The non-local tail of an inverted Hartree–Fock pseudopotential: a wrong truncation and its repair

1. Premises and notation

Hartree atomic units are used, and the atom is treated in non-relativistic restricted Hartree–Fock theory. The valence shells are those of Si, 3s²3p², written s and p, and the ionic charge is Q = 4. The radial functions u_i(r), equal to r times the radial part of the orbital, are real and obey ∫u_i² dr = 1. Integrals without limits run from 0 to ∞. The core radius r_c lies beyond the outermost nodes of u_s and u_p, both are positive beyond it, and the core orbitals are taken to vanish for r ≥ r_c. The function θ(r) is 1 inside r_c and 0 outside. The eigenvalues satisfy ε_s < ε_p < 0, and we write Δ = ε_p − ε_s and κ_i = √(−2ε_i).

For r ≥ r_c the all-electron equations are

[−½ d²/dr² + l_i(l_i+1)/(2r²) − Q/r + V_H] u_i − Σ_jk c_k(ij) W_k(ij; r) u_j = ε_i u_i,   (1)

W_k(ij; r) = r^−(k+1) ∫₀^r u_i u_j x^k dx + r^k ∫_r^∞ u_i u_j x^−(k+1) dx.   (2)

Here j runs over the valence shells, with occupations n_j, and V_H = Σ_j n_j W_0(jj; r). The s equation has two exchange terms. One is the self-exchange, with c_0(ss) = 1. The other is the dipole coupling to the p shell, whose coefficient is n_p/2 times the square of the 3j symbol (0 1 1; 0 0 0):

c ≡ c_1(sp) = 1/3.

The p equation has terms with k = 0 and k = 2 within its own shell and a term with k = 1 that couples it to s.

The pseudo-orbitals φ_i are positive for r > 0, equal u_i for r ≥ r_c, and conserve the core norm: ∫θφ_i² dr = ∫θu_i² dr. Inversion means writing (1) for all r with φ in place of u, also inside V_H and W_k, replacing −Q/r by an unknown V_i(r), and solving for V_i at the all-electron eigenvalue. In the s channel this gives hφ_s = ε_s φ_s, where

h = −½ d²/dr² + U − cK,   U = V_s + W_0(ss; r) + 2W_0(pp; r),

(Kf)(r) = φ_p(r) ∫ (r_</r_>²) φ_p(x) f(x) dx,   (3)

and r_< and r_> are the smaller and the larger of r and x.

Whenever V_s is altered below, φ_p and the two screening terms in U are held fixed, so that h is a linear Hermitian operator. The kernel of −cK is negative, and by the Perron–Frobenius theorem the positive eigenfunction φ_s is the non-degenerate ground state of h. We write N = ∫θφ_s² dr, and denote by δε and δN the changes in the lowest eigenvalue and in the core norm of its normalised eigenfunction.

2. A wrong attempt

The following argument is wrong, and so is its result. Its aim is an s potential that has the Coulomb form outside the core.

(a) Discard whatever the inversion gave outside r_c, and define V_cut = V_s for r < r_c and V_cut = −Q/r for r > r_c.

(b) Inside r_c nothing has changed, so φ_s still solves the equation there at the energy ε_s.

(c) Outside r_c the potential is now the all-electron −Q/r, and φ_s equals u_s. By (1), φ_s solves the equation there at the energy ε_s as well.

(d) The two pieces join as smoothly as before. Hence φ_s remains the eigenfunction, and V_cut needs no readjustment:

δε = 0,   δN = 0.   (wrong)

3. The symptom

Solve for the reference state again, now with V_cut. In the model of part 6, whose parameters are assumed, the eigenvalue falls by 13 meV and the core norm falls by 5.3 × 10⁻⁴. The potential fails to return the two quantities it was built to conserve, in the very configuration from which it was built.

The contradiction also shows without numbers. Put w = V_cut − V_s. The attempt claims (h + w)φ_s = ε_s φ_s, while the inversion guarantees hφ_s = ε_s φ_s. Subtraction gives wφ_s = 0, and since φ_s is positive, w = 0. The claim that φ_s survives the cut thus amounts to the claim that there was nothing to cut.

4. The faulty line

The fault is in line (c). The exchange term outside the core contains an integral over the core, which is formed from the u_i in the all-electron equation and from the φ_i in the pseudo-equation. For r ≥ r_c the second integral in (2) is the same in both, but the first is larger in the pseudo-equation by

δM_k(ij) = ∫θ (φ_i φ_j − u_i u_j) r^k dr.   (4)

Norm conservation sets δM_0(ii) = 0, so V_H and the monopole self-exchange are unchanged outside r_c. It does not set the dipole moment δM ≡ δM_1(sp) to zero. The pseudo-equation therefore has W_1(sp; r) larger by δM/r², and the correct form of line (c) is

(h + w − ε_s) φ_s = −c δM φ_p/r²   for r > r_c.   (5)

The part of V_s that was discarded in line (a) had been cancelling this remainder. Once it is removed, line (d) fails, and the eigenvalue and the norm have to be restored by a further change of the potential.

5. The mended derivation

The tail. Subtract (1) from the pseudo-equation at r ≥ r_c. The kinetic, centrifugal, Hartree and eigenvalue terms cancel, and division by φ_i leaves

δV_i(r) ≡ V_i + Q/r = Σ_jk c_k(ij) δM_k(ij) r^−(k+1) φ_j/φ_i.   (6)

In the s channel a single term survives:

δV_s(r) = c δM φ_p/(r² φ_s).   (7)

Its limit. Let the least bound orbital decay as u_p ∝ r^ν exp(−κ_p r), with some power ν, and let the all-electron moment M = ∫u_s u_p r dr be positive. At large r, W_1(sp; r) approaches M/r² and the local potential in (1) tends to zero. The s equation is then driven by the source cM u_p/r². Its decaying homogeneous solution falls as a power of r times exp(−κ_s r), which is faster than the source because κ_s > κ_p. The driven solution therefore dominates, and it carries the factor exp(−κ_p r).

On such a function −½ d²/dr² acts, to leading order in 1/r, as multiplication by −κ_p²/2 = ε_p. The s equation becomes (ε_p − ε_s)u_s = cM u_p/r² to that order, so that

r² u_s/u_p → cM/Δ   as r → ∞.   (8)

Since φ_i = u_i in this region, (8) can be inserted in (7). The powers of r, the exponentials and the angular coefficient all cancel:

V_∞ ≡ lim δV_s = (ε_p − ε_s) δM/M.   (9)

The deviation from −Q/r tends to a constant, which is non-zero whenever δM is. For an atom with just two valence shells, whose lowest coupling multipole is k ≥ 1, with j the less bound and a non-zero all-electron moment M_k(ij) = ∫u_i u_j r^k dr, the same steps give the limit (ε_j − ε_i) δM_k(ij)/M_k(ij) in channel i.

The least bound orbital itself acquires no constant. In δV_p the term in δM_2(pp) falls as r⁻³, and by (8) the term in δM falls as r⁻⁴. Hence V_s − V_p tends to V_∞. The dependence of the potential on angular momentum persists at every distance, and in this sense the tail is non-local.

The effect of the cut. The cut is the perturbation w = −(1 − θ)δV_s. With ⟨a⟩ = ∫aφ_s² dr, equation (7) gives

⟨w⟩ = −c δM T(r_c),   T(R) = ∫_R^∞ (φ_s φ_p/r²) dr.   (10)

To first order in w, δε = ⟨w⟩. The integral T is positive, so this shift has the sign opposite to δM. For δM > 0 the Rayleigh–Ritz principle, with φ_s as trial function, gives δε ≤ ⟨w⟩ < 0 without any expansion. A cut at a larger radius R replaces T(r_c) by T(R), which is smaller but is positive for every finite R.

For the norm, let |n⟩ and E_n be the eigenstates and eigenvalues of h, with |0⟩ = φ_s. First-order perturbation theory gives the change of ⟨a⟩ under a perturbation b as

χ(a, b) = −2 Σ_(n≠0) ⟨0|a|n⟩⟨n|b|0⟩/(E_n − E_0),   (11)

where the sum includes the continuum. Thus δN = χ(θ, w) to first order. By the Hellmann–Feynman theorem, if E(λ, μ) is the lowest eigenvalue of h + λa + μb, then ⟨a⟩ = ∂E/∂λ and χ(a, b) = ∂²E/∂λ∂μ at λ = μ = 0.

The restoration. Two conditions have to be met, so we add two adjustable terms, both confined to the core:

V_new = V_cut + q₁θ + q₂g,   g = θ r²/r_c².   (12)

Let δε and δN be the errors left by the cut. To first order they are cancelled if

N q₁ + ⟨g⟩ q₂ = −δε,
χ(θ, θ) q₁ + χ(θ, g) q₂ = −δN.   (13)

Provided that D = Nχ(θ, g) − ⟨g⟩χ(θ, θ) is not zero, the solution is

q₁ = [⟨g⟩ δN − χ(θ, g) δε]/D,
q₂ = [χ(θ, θ) δε − N δN]/D.   (14)

The errors that remain are of second order in the perturbations. Inserting them in (14) gives increments to q₁ and q₂ for a further pass. At every pass V_new equals −Q/r outside r_c.

This procedure restores ε_s and N, which does not imply that it restores the outer orbital. The argument that led to (8), applied to the new eigenfunction, gives the amplitude cM′/Δ, where M′ is the dipole moment of that function with φ_p. It agrees with the all-electron amplitude if and only if M′ = M.

6. The size of the error for Si 3s coupled to 3p

Take a model of the Si valence shells with the assumed parameters ε_s = −0.55 hartree, ε_p = −0.30 hartree, r_c = 2 bohr and δM = 0.02 bohr, and with the assumed pseudo-orbitals

φ_p = C r² exp(−κ_p r),
φ_s = A r² exp(−κ_s r) + B [exp(−κ_p r) − exp(−κ_s r)].   (15)

All the numbers below belong to this model. Normalisation of φ_p gives C² = (2κ_p)⁵/24. Equation (8) requires B = cMC/Δ, where M = ∫φ_s φ_p r dr − δM, and the normalisation of φ_s supplies the second condition on A and B. In atomic units the solution is

C = 0.610,   A = 0.918,   B = 1.95,   M = 2.40.

The local potential U of the model is defined by solving hφ_s = ε_s φ_s for it. It tends to V_∞, so that U − δV_s tends to zero, as the derivation of (8) requires.

Equation (9) gives V_∞ = 56.7 meV, and (7) becomes

δV_s = V_∞ / [1 + (A r²/B − 1) exp(−(κ_s − κ_p) r)].   (16)

The tail first falls and then rises towards its limit:

r = 2 bohr:   δV_s = 37.6 meV
r = 5 bohr:   δV_s = 15.2 meV
r = 10 bohr:   δV_s = 14.3 meV
r = 20 bohr:   δV_s = 31.9 meV
r = 40 bohr:   δV_s = 55.9 meV

The plot below shows the tail (16) from r_c = 2 bohr outwards, for δM = 0.02 bohr, between the zero that the cut imposes and the limit V_∞ = 56.7 meV. The tail passes through a minimum of 13.3 meV near r = 7.6 bohr and approaches V_∞ only at tens of bohr, where the exchange-driven term in exp(−κ_p r) dominates φ_s. It is positive throughout, so there is no radius beyond which the inverted potential has the Coulomb form.

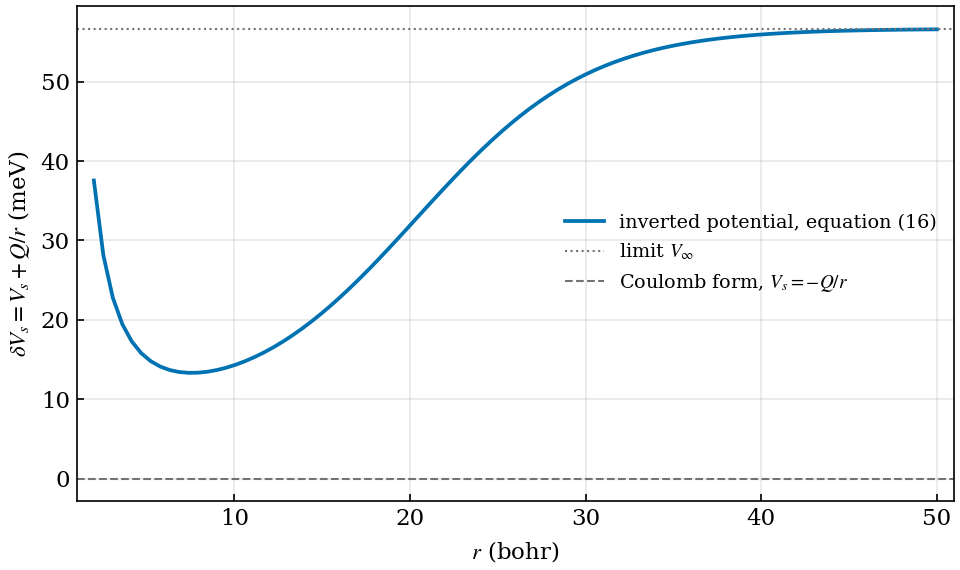

With σ = κ_s + κ_p and τ = 2κ_p, the integral in (10) is

T(R) = CA exp(−σR) (R²/σ + 2R/σ² + 2/σ³) + CB [exp(−τR)/τ − exp(−σR)/σ].   (17)

This gives T(r_c) = 0.0720 bohr⁻² and a first-order eigenvalue error of −13.1 meV, whose magnitude is 0.23 times V_∞. A cut at R = 4 bohr would leave a first-order error of −1.0 meV.

To obtain the norm and to go beyond first order, represent h on 50 points r_m = (m + ½)d, with m = 0, 1, … and d = 0.2 bohr. The three-point formula is used for d²/dr², in h and in the inversion alike, and K becomes a sum over the points. Norms and response coefficients follow from central differences of the lowest eigenvalue, and all shifts are measured from the uncut matrix. On this grid

N = 0.492,   ⟨g⟩ = 0.244,
χ(θ, θ) = −0.713 hartree⁻¹,   χ(θ, g) = −0.290 hartree⁻¹,

and D = 0.031 hartree⁻¹, so (14) applies. Diagonalisation gives the following errors.

Claim of the wrong attempt:   δε = 0,   δN = 0
Cut without restoration:   δε = −13 meV,   δN = −5.3 × 10⁻⁴
Cut with q₁ = −δε/N and q₂ = 0:   δε = −0.023 meV,   δN = −0.0012
Cut with one pass of (14):   δε = −0.098 meV,   δN = 5.6 × 10⁻⁶
Cut with two passes of (14):   δε = 6 × 10⁻⁵ meV,   δN = −2 × 10⁻⁸

The eigenvalue error of the bare cut agrees with (10), and its norm error with χ(θ, w), to within one per cent. The cut removes 0.11 per cent of the s charge in the core. Repairing the eigenvalue alone takes a repulsive constant in the core, which expels more charge and makes the norm error 2.3 times as large. Two passes of (14) give q₁ = −0.23 eV and q₂ = 0.53 eV. The resulting potential has the tail (16) removed outside r_c and has both errors below one per cent of those left by the bare cut.